How a buried plane responds to random charge at an Al/n-Si contact

Random charges in a thin oxide between aluminium and n-type silicon make the interface potential uneven. Deeper in the silicon the unevenness is smaller. The question is how the potential spread at a fixed depth responds when one condition of the contact is changed:

1. The observation plane is moved to twice the depth.
2. The charges are moved to half their distance from the metal.
3. The same number of charges is arranged in pairs of equal sign.
4. The same number of charges is arranged in pairs of opposite sign.
5. The donor density is raised fourfold.

Each change starts from the same reference contact. The answer needs a sign, a size and a reason.

The model and its conventions

The oxide/silicon interface is the plane z = 0, and z grows into the silicon. The metal surface, an equipotential, lies at z = −d. Each oxide charge, +q or −q with equal probability, sits at height a above the metal, with a < d. Its position along the plane is random and independent of the others, and N is the number of charges per area. Each charge forms a pair with its image in the metal.

φ denotes the deviation of the electrostatic potential from its mean in a plane. The standard deviation of φ is σ₀ at the interface and σ(z) at depth z. A spread of 1 mV is a spread of 1 meV in electron energy. The donor charge is uniform and the depletion layer of width W holds no mobile charge, so φ obeys Laplace's equation there.

The reference model has an assumed oxide thickness d = 1 nm, an assumed relative oxide permittivity εox = 3.9, an assumed charge height a = 0.8 nm and an assumed density N = 5 × 10¹² cm⁻². The relative permittivity of silicon is εs = 11.7 at 300 K (compiled value, Ioffe Institute). The observation plane is at z = 30 nm. With a donor density of 10¹⁶ cm⁻³ and an assumed band bending Vb = 0.6 V, the depletion width is

W = √[2 εs ε₀ Vb/(q Nd)] = 279 nm.

All the numerical spreads below belong to this model.

The smoothing law

Let C(ρ) be the correlation function of the interface potential, with C(0) = σ₀². The correlation area is the integral of the normalised function:

Ac = ∫ [C(ρ)/σ₀²] d²ρ.

For W much larger than z, the potential at depth z is a weighted average of the interface potential. The weight at lateral distance ρ is

P(ρ) = z / [2π (ρ² + z²)^(3/2)].

The variance at depth z is therefore the double integral of P(ρ) P(ρ′) C(ρ − ρ′). The weight P varies over distances of order z. If C dies out over a much shorter distance, it acts in the integral as a point correlation of strength σ₀² Ac. This leaves

σ²(z) = σ₀² Ac ∫ P² d²ρ.

The remaining integral is

∫ P² d²ρ = (z²/2π) ∫₀^∞ ρ dρ/(ρ² + z²)³ = 1/(8π z²),

and the law follows:

σ²(z) = σ₀² Ac/(8π z²).

It can be read as averaging over an area 8πz², which contains 8πz²/Ac independent patches. The premises are a finite, nonzero Ac, a depth much larger than the correlation length, and a depth much smaller than W.

What the oxide charges supply

The product σ₀² Ac follows from one charge and its image. Take the Fourier component of φ with lateral wavenumber k, and let s be the height above the metal. Below the charge the component is A sinh(ks). Above it, the slope jump at the charge adds −q sinh[k(s − a)]/(ε₀ εox k). In silicon the component decays as exp(−kz), so continuity of the electric displacement requires the slope on the oxide side to be −r k u at s = d, where r = εs/εox and u is the interface value. Eliminating A gives

u(k) = (q/ε₀εox) sinh(ka) / {k [cosh(kd) + r sinh(kd)]}.

For independent charges the spectrum of the interface potential, which is the Fourier transform of C, is S(k) = N u². Its value at k = 0 is the integral of C:

σ₀² Ac = S(0) = N [q a/(ε₀ εox)]².

Inserted in the law, this gives the working formula

σ(z) = q a √N / [√(8π) ε₀ εox z].

The full variance, without the assumption of a short correlation length, is

σ²(z) = (1/2π) ∫₀^∞ k S(k) exp(−2kz) dk.

At z = 0 this integral gives σ₀ = 117 mV, and hence Ac = 50.0 nm². At the observation plane the law gives 5.52 mV and the full integral gives 5.04 mV.

The difference has a simple origin. To first order in k, u(k) = u(0)(1 − kℓ) with ℓ = r d. This is the first-order form of an extra decay exp(−kℓ), so the first correction replaces z by z + ℓ. Here ℓ = 3 nm.

Prediction by reasoning

Change 1, twice the depth. The averaging area grows as z², so it holds four times as many independent patches. The spread falls to one half.

Change 2, half the charge height. The charge and its image come closer together, and their long-range potential is proportional to a. The spread at depth falls to one half. The interface spread falls by more than this, because sinh(ka) = 2 sinh(ka/2) cosh(ka/2) and the last factor exceeds 1 for k > 0. Since σ₀² Ac falls to exactly one quarter while σ₀² falls further, Ac must increase. The interface spread by itself would therefore overstate the improvement at depth.

Change 3, pairs of equal sign. There are now N/2 independent pairs. For a lateral separation b much smaller than z, each pair acts at depth as one charge of size 2q. The product σ₀² Ac changes by (1/2) × 2² = 2, so the spread rises by √2, although the number of charges is unchanged.

Change 4, pairs of opposite sign. Seen from depth, the two members cancel. The integral of the correlation function is zero, so Ac = 0 and the leading term of the law vanishes. The spread falls strongly, and the remainder must come from the finite separation b.

Change 5, four times the donor density. W does not appear in the law, so the first prediction is no change. The next approximation has a definite sign. The mean potential has zero slope at the depletion edge, so a first-order shift of the edge leaves φ = 0 there. Raising the donor density at fixed band bending brings this zero closer and reduces the spread.

Calculation

Changes 1 and 2. The working formula gives the factor 1/2 in both cases. For change 1 the corrected depth gives (z + ℓ)/(2z + ℓ) = 0.524, and the full integral gives 0.522. For change 2 the full integral gives 0.500. The interface spread changes by the factor 0.429, and Ac rises from 50.0 nm² to 67.8 nm².

Changes 3 and 4. Let the pairs have random orientation and an assumed separation b = 4 nm, with independent positions and independent overall signs. One pair contributes |1 ± exp(i k·b)|² = 2 ± 2 cos(k·b) times the spectrum of one charge. Averaging over orientation and multiplying by N/2 pairs gives

S(k) = N u² [1 ± J₀(kb)],

with the plus sign for equal charges and J₀ the Bessel function of order zero. At k = 0 the bracket is 2 or 0, as the reasoning required.

For equal signs the predicted factor is √2 = 1.41, and the full integral gives 1.41.

For opposite signs, 1 − J₀(kb) = k²b²/4 to leading order. With ∫₀^∞ k³ exp(−2kz) dk = 3/(8z⁴), the variance is multiplied by

(b²/4) × [3/(8z⁴)] / [1/(4z²)] = 3b²/(8z²).

The spread is multiplied by √(3/8) b/z = 0.0816. It now falls as 1/z² instead of 1/z. The full integral gives 0.0749. Replacing z by z + ℓ in the multiplier gives 0.0742.

Pairs of opposite sign lose their potential spread faster with depth than independent charges or pairs of equal sign, whose curves run nearly parallel. The plot shows σ(z) from the full integral in the limit of large W, with N = 5 × 10¹² cm⁻², d = 1 nm, a = 0.8 nm and, for the pairs, b = 4 nm held fixed.

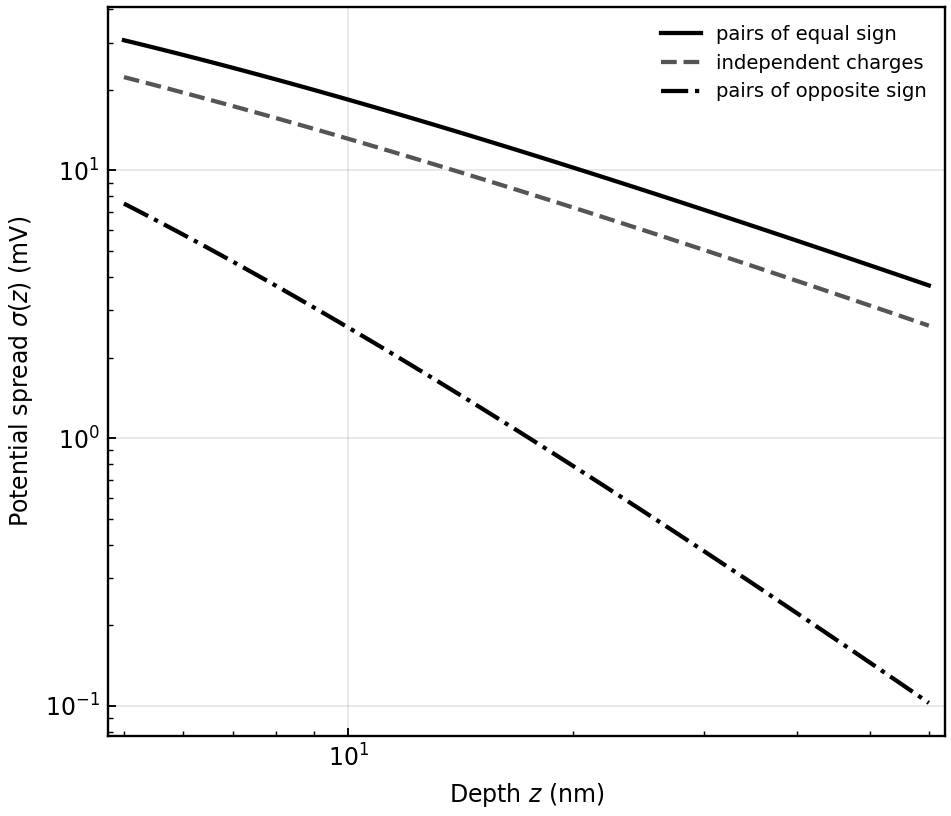

Change 5. With φ = 0 at z = W, the decay factor exp(−kz) becomes

T = sinh[k(W − z)]/sinh(kW) = exp(−kz) − exp(−kW) sinh(kz)/sinh(kW).

The subtracted term is positive, which confirms the sign. For z much smaller than W, the loss in T² is 4kz/[exp(2kW) − 1] to first order in z. With the spectrum taken at S(0), its contribution to the variance integral is

∫₀^∞ 4k²z/[exp(2kW) − 1] dk = ζ(3) z/W³,

where ζ(3) = 1.20 is a value of the Riemann zeta function. Relative to 1/(4z²), the variance loses the fraction 4ζ(3)(z/W)³, and the spread loses half of that:

relative loss of spread = 2ζ(3)(z/W)³.

A fourfold donor density halves W, so this loss grows eightfold, from 0.300 % to 2.40 %. The predicted response factor is 0.9789. The full calculation uses T and also replaces r by r coth(kW) in u(k), since the slope of T at the interface is −k coth(kW). It gives 0.9814.

The responses side by side

The factors multiply the reference spread at depth z. From the full integral this reference is 5.04 mV for changes 1 to 4, computed in the limit of large W, and 5.03 mV for change 5, computed with the finite W of the reference contact. The last entry is the spread from the full integral after the change.

1. Twice the depth: law 1/2, full integral 0.522, spread 2.63 mV.
2. Half the charge height: law 1/2, full integral 0.500, spread 2.52 mV.
3. Pairs of equal sign: law 1.41, full integral 1.41, spread 7.12 mV.
4. Pairs of opposite sign: next-order term 0.0816, full integral 0.0749, spread 0.378 mV.
5. Fourfold donor density: edge correction 0.9789, full integral 0.9814, spread 4.93 mV.

For independent charges, the working formula condenses the response to σ(z) ∝ a√N/(εox z). Halving the charge height therefore has the same effect at depth as quartering the charge density. When the charges are correlated, their number no longer fixes the response: equal-sign pairing doubles σ₀² Ac, and opposite-sign pairing removes it.